# Uniform Lambertian disc source: thickness profile, limits and scaling

## 1. Model and conventions

- Source: flat disc of radius $s$. It emits the mass $J$ per source area and time, summed over the hemisphere, with $J$ uniform over the disc.
- Cosine law: a source element $dA$ sends the mass rate $(J/\pi)\cos\theta\,dA\,d\Omega$ into the solid angle $d\Omega$ at angle $\theta$ from the normal. Integration over the hemisphere returns $J\,dA$.
- Receiver: plane parallel to the disc at height $h$. Radius $r$ is counted from the common axis.
- Flight is free of collisions, every arriving atom stays, and the film density $\rho_f$ is uniform.
- $G(r)$ is the mass received per receiver area and time. After a time $\tau$ at constant $J$ the thickness is $t(r)=G(r)\tau/\rho_f$, so $t(r)/t(0)=G(r)/G(0)$.

Setting: an Al melt of radius $s=$ 20 mm, modelled as such a disc, lies $h=$ 300 mm below a wafer of diameter 100 mm. The wafer radius is $R=$ 50 mm. The centre thickness is set to 500 nm.

## 2. Closed profile

For parallel surfaces both angles to the normals equal $\theta$, with $\cos\theta=h/d$ at distance $d$. A source element therefore contributes $(J/\pi)\,h^2\,dA/d^4$. With source polar coordinates $(a,\varphi)$,

$$\frac{G}{J}=\frac{h^2}{\pi}\int_0^s a\,da\int_0^{2\pi}\frac{d\varphi}{(h^2+r^2+a^2-2ra\cos\varphi)^2}.$$

**Azimuth.** For $A>|B|$, $\int_0^{2\pi}d\varphi/(A-B\cos\varphi)=2\pi/\sqrt{A^2-B^2}$. Applying $-\partial/\partial A$ gives

$$\int_0^{2\pi}\frac{d\varphi}{(A-B\cos\varphi)^2}=\frac{2\pi A}{(A^2-B^2)^{3/2}}.$$

Here $A-B=h^2+(r-a)^2>0$, so the condition holds.

**Radius.** Put $u=a^2$ and $Q(u)=(h^2+r^2+u)^2-4r^2u$. Then

$$\frac{G}{J}=h^2\int_0^{s^2}\frac{h^2+r^2+u}{Q^{3/2}}\,du .$$

Since $Q'/2=u+h^2-r^2$, differentiation gives

$$\frac{d}{du}\,\frac{u-h^2-r^2}{2\sqrt Q}=\frac{Q-(u-h^2-r^2)(u+h^2-r^2)}{2Q^{3/2}}=\frac{h^2(h^2+r^2+u)}{Q^{3/2}} .$$

The bracketed function equals $-1/2$ at $u=0$. Hence

$$\boxed{\;F\equiv\frac{G}{J}=\frac12\left[1-\frac{h^2+r^2-s^2}{\sqrt{(h^2+r^2+s^2)^2-4r^2s^2}}\right]\;}$$

On the axis, $F(0)=s^2/(h^2+s^2)$.

## 3. Dimensional analysis, then one step further

$G$ depends on $J,s,h,r$. Mass and time enter through $J$ alone, so $G/J$ is a function of ratios of lengths:

$$F=F(x,\sigma),\qquad x=r/h,\quad \sigma=s/h .$$

Enlarging $s,h,r$ by one factor leaves $F$ unchanged.

The closed form reduces two ratios to one. Expanding the squares,

$$(h^2+r^2+s^2)^2-4r^2s^2=(h^2+r^2-s^2)^2+4h^2s^2 .$$

Therefore

$$F=\frac12\left[1-\frac{\Lambda}{\sqrt{1+\Lambda^2}}\right],\qquad \Lambda=\frac{h^2+r^2-s^2}{2hs}.$$

**Meaning of $\Lambda$.** In the plane through the axis and the receiving point, let $\psi$ be the angle subtended by the disc diameter:

$$\psi=\arctan\frac{r+s}{h}-\arctan\frac{r-s}{h}.$$

The vectors from the point to the two ends of the diameter have scalar product $h^2+r^2-s^2$ and cross product of magnitude $2hs$. So $\cot\psi=\Lambda$ and

$$F=\sin^2(\psi/2).$$

Points of equal $F$ in this plane see the diameter under equal angles. By the inscribed-angle theorem they lie on circular arcs through the two ends.

**Directions of change.** $dF/d\Lambda=-\tfrac12(1+\Lambda^2)^{-3/2}<0$. From the derivatives of $\Lambda$:

- $F$ falls with $r$ for $r>0$ and rises with $s$.
- $\partial\Lambda/\partial h=(h^2+s^2-r^2)/(2h^2s)$. For $r<s$, $F$ falls with $h$.
- For $r>s$, $F$ has a maximum over height at $h_m=\sqrt{r^2-s^2}$, with value $\tfrac12[1-\sqrt{r^2-s^2}/r]$.

At the wafer edge of the setting $h_m=$ 45.8 mm. The actual height is above it, so raising the wafer further lowers the edge rate.

## 4. Regimes of the single variable

Binomial expansion gives three regimes.

| Regime | $F$ with leading correction |
|---|---|
| $\Lambda\gg1$, source looks small | $\dfrac{1}{4\Lambda^2}-\dfrac{3}{16\Lambda^4}+\dots$ |
| $\Lambda$ near 0, crossover | $\dfrac12-\dfrac{\Lambda}{2}+\dfrac{\Lambda^3}{4}+\dots$ |
| $-\Lambda\gg1$, source looks wide | $1-\dfrac{1}{4\Lambda^2}+\dfrac{3}{16\Lambda^4}+\dots$ |

The first and third rows are linked by $F(-\Lambda)=1-F(\Lambda)$.

**Centre of the crossover.** $\Lambda=0$ means $h^2+r^2=s^2$. On the hemisphere of radius $s$ over the disc, the received flux is $J/2$.

**Borders.** Take $\Lambda=\pm1$ as borders. There $F=\tfrac12(1\mp1/\sqrt2)$, that is 0.146 and 0.854. The borders are the arcs $r^2+(h\mp s)^2=2s^2$ at $h>0$. On the axis they cut $h=(\sqrt2\pm1)s$.

For the setting the upper axial border lies at 48.3 mm. The wafer centre has $\Lambda=$ 7.47, so it belongs to the small-source regime.

## 5. Limits in each parameter

### Source radius $s$

**Small $s$, fixed $h,r$.** Insert $1/(4\Lambda^2)=\sigma^2/(1+x^2-\sigma^2)^2$ and keep two orders in $\sigma^2$. The relative correction is $2\sigma^2/(1+x^2)-3\sigma^2/(1+x^2)^2$, hence

$$F=\frac{\sigma^2}{(1+x^2)^2}\left[1+\sigma^2\,\frac{2x^2-1}{(1+x^2)^2}+O(\sigma^4)\right].$$

The first factor is the point-source law. The correction is negative for $r<h/\sqrt2$ and positive beyond.

**Large $s$, fixed $h,r$.** The third row of the table gives

$$F=1-\frac{h^2}{s^2}+\frac{h^2(h^2-2r^2)}{s^4}+\dots$$

The first loss does not depend on $r$. The profile acquires its shape one order later.

**Crossover.** Growth as $s^2$ turns into saturation around $s=\sqrt{h^2+r^2}$, where $F=1/2$.

### Receiver radius $r$

**Small $r$, fixed $h,s$.** Expansion of the closed form in $r^2$ gives

$$\frac{F(r)}{F(0)}=1-\frac{2h^2r^2}{(h^2+s^2)^2}+\frac{3h^2(h^2-s^2)r^4}{(h^2+s^2)^4}+\dots$$

The quartic term changes sign at $s=h$.

**Large $r$.** For $r\gg h,s$,

$$F=\frac{h^2s^2}{r^4}\left[1+\frac{2(s^2-h^2)}{r^2}+\dots\right].$$

**Crossover for $s\ll h$.** The plateau $s^2/h^2$ and the tail $h^2s^2/r^4$ meet at $r=h$.

**Crossover for $s\gg h$.** The drop sits at the source edge. Put $r=s+h\xi$ and $\varepsilon=h/s$. Then

$$\Lambda=\xi+\tfrac{\varepsilon}{2}(1+\xi^2),\qquad F=\frac12\left[1-\frac{\xi}{\sqrt{1+\xi^2}}\right]-\frac{\varepsilon}{4\sqrt{1+\xi^2}}+O(\varepsilon^2).$$

To leading order the borders $\Lambda=\pm1$ lie at $r=s\pm h$. The edge is $2h$ wide, whatever the source radius.

### Height $h$

**Large $h$, fixed $s,r$.**

$$F=\frac{s^2}{h^2}\left[1-\frac{s^2+2r^2}{h^2}+\dots\right].$$

**Small $h$, fixed $r\ne s$.** Now $|\Lambda|\to|r^2-s^2|/(2hs)$, so

$$F\simeq1-\frac{h^2s^2}{(s^2-r^2)^2}\ \ (r<s),\qquad F\simeq\frac{h^2s^2}{(r^2-s^2)^2}\ \ (r>s).$$

The plane receives a sharp image of the disc as $h\to0$. At $r=s$ the limit is $F=1/2$.

Close to the disc, at $h=s/10$, the profile is a high plateau with a steep drop at the source edge, whereas at $h=3s$ it is low and broad. The figure shows the closed form of $F$ against $r/s$ at these two heights and at $h=s/2$ and $h=s$, with $s$ held fixed. With growing height the centre loses flux and the edge of the image washes out.

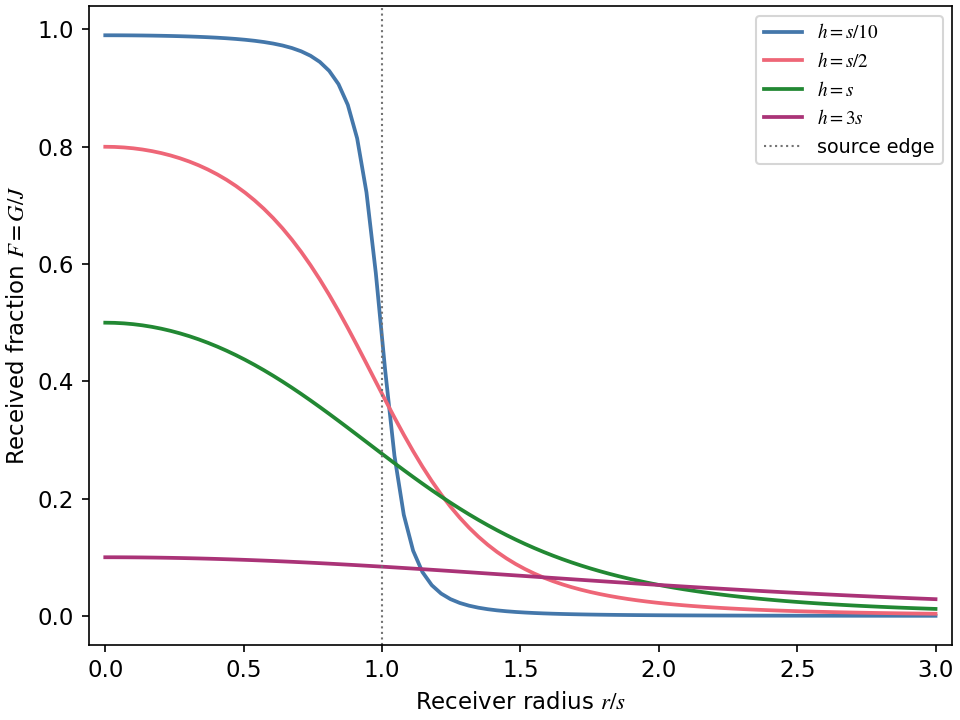

**Crossover on the axis.** From $F(0)=s^2/(h^2+s^2)$,

$$\frac{\partial\ln F(0)}{\partial\ln h}=-\frac{2h^2}{h^2+s^2}.$$

The exponent runs from 0 at $h\ll s$ to $-2$ at $h\gg s$ and equals $-1$ at $h=s$. In the setting it is −1.991.

## 6. Scaling of uniformity

Define the edge deficit $\delta=1-t(R)/t(0)$. For $R^2\ll h^2+s^2$,

$$\delta\simeq\frac{2R^2h^2}{(h^2+s^2)^2}\to\begin{cases}2R^2/h^2,&h\gg s\\[2pt]2R^2h^2/s^4,&h\ll s.\end{cases}$$

- The two limits meet at $h=s$. There the leading deficit has its maximum over height, $R^2/(2s^2)$. This point requires $R\ll s$.
- The leading $\delta$ is unchanged by $h\to s^2/h$. Two heights with product $s^2$ give the same leading deficit.
- The small-height branch needs $R<s$. For $R>s$ the limit $h\to0$ gives $F(R)\to0$ and $F(0)\to1$, so $\delta\to1$.

The setting has $R>s$. Uniformity there is sought at large height.

**Effect of source size.** Divide the small-source expansion by its value on the axis, with $X=R/h$:

$$\frac{t(R)}{t(0)}=\frac{1}{(1+X^2)^2}\left[1+\sigma^2\,\frac{X^2(4+X^2)}{(1+X^2)^2}+O(\sigma^4)\right].$$

The correction is positive: to this order a wider source flattens the film. For small $X$ it lowers $\delta$ by $4R^2s^2/h^4$.

## 7. Scaling of the collected fraction

The fraction of the emitted mass that lands within radius $R$ is $\eta=s^{-2}\int_0^{R^2}F\,d(r^2)$. With $v=r^2$ and $Q=(h^2+v+s^2)^2-4vs^2$,

$$\frac{d\sqrt Q}{dv}=\frac{h^2+v-s^2}{\sqrt Q}\quad\Rightarrow\quad F=\frac{d}{dv}\,\frac{v-\sqrt Q}{2}.$$

Since $\sqrt Q=h^2+s^2$ at $v=0$,

$$\eta=\frac{h^2+s^2+R^2-\sqrt{(h^2+s^2+R^2)^2-4R^2s^2}}{2s^2}.$$

Limits:

- $R\to\infty$: $\eta\to1$, which confirms mass balance.
- $s\to0$: $\eta\to R^2/(h^2+R^2)$.
- $R\to0$: $\eta\to R^2/(h^2+s^2)$.

**Trade-off.** For a point source $1-\delta=(1+X^2)^{-2}$ and $1-\eta=(1+X^2)^{-1}$. Eliminating $X$,

$$\eta=1-\sqrt{1-\delta}.$$

A small deficit costs collection in proportion: $\eta\simeq\delta/2$. For a finite disc and $R\to0$ the ratio is $\eta/\delta\to\tfrac12(1+s^2/h^2)$.

## 8. Numbers for the setting

| $r$ (mm) | $\Lambda$ | $F$ | $t$ (nm) |
|---|---|---|---|
| 0 | 7.47 | 0.00442 | 500 |
| 25 | 7.52 | 0.00436 | 493 |
| 50 | 7.67 | 0.00419 | 474 |

Edge deficit at three levels:

| Formula | $\delta$ (%) |
|---|---|
| Closed profile | 5.29 |
| Point source, $1-(1+X^2)^{-2}$ | 5.33 |
| Leading term in $R^2$, disc | 5.51 |

- The point-source deficit exceeds the closed one by 4.43 × 10⁻⁴. The first size correction of section 6 predicts 4.46 × 10⁻⁴.
- The wafer collects $\eta=$ 2.69 % of the emitted mass.
- Per melt area the source must emit the mass of a film layer 113 µm thick, since $J\tau/\rho_f=t(0)/F(0)$.

**Height for a set tolerance.** Require $\delta=$ 1 %. The point-source law gives

$$h=\frac{R}{\sqrt{(1-\delta)^{-1/2}-1}},$$

which is 704.4 mm. Solving the closed profile gives 703.9 mm. At that height the collected fraction is 0.502 %.

**Falling melt level.** Let the melt sink by 5 mm with $J$ and $s$ fixed. The exponent of section 5 predicts a relative loss of centre rate of 3.32 %. The closed form gives 3.24 %.

## 9. A monitor position insensitive to source size

Let the total emission $M=\pi s^2J$ be fixed while $s$ varies. In the receiver plane

$$G=\frac{M}{\pi h^2(1+x^2)^2}\left[1+\sigma^2\frac{2x^2-1}{(1+x^2)^2}+O(\sigma^4)\right].$$

On the axis the relative size error is $-\sigma^2$ to leading order. At $r=h/\sqrt2$ the $\sigma^2$ term vanishes. The next order of the expansion in $\Lambda$ contributes $10\sigma^6/(1+x^2-\sigma^2)^6$ to $F$. With $b=1+x^2$, collecting the relative terms in $\sigma^4$ gives

$$\frac{3}{b^2}-\frac{12}{b^3}+\frac{10}{b^4}=-\frac{20}{81}\qquad(b=3/2).$$

So a monitor facing the source plane in parallel at this radius reads

$$G=\frac{4M}{9\pi h^2}\left[1-\frac{20}{81}\,\frac{s^4}{h^4}+\dots\right].$$

In the setting this radius is 212 mm. Treating the melt as a point source of equal $M$ overstates the centre flux by a fraction 0.00442 of the point-source value. At the monitor the corresponding fraction is 4.87 × 10⁻⁶.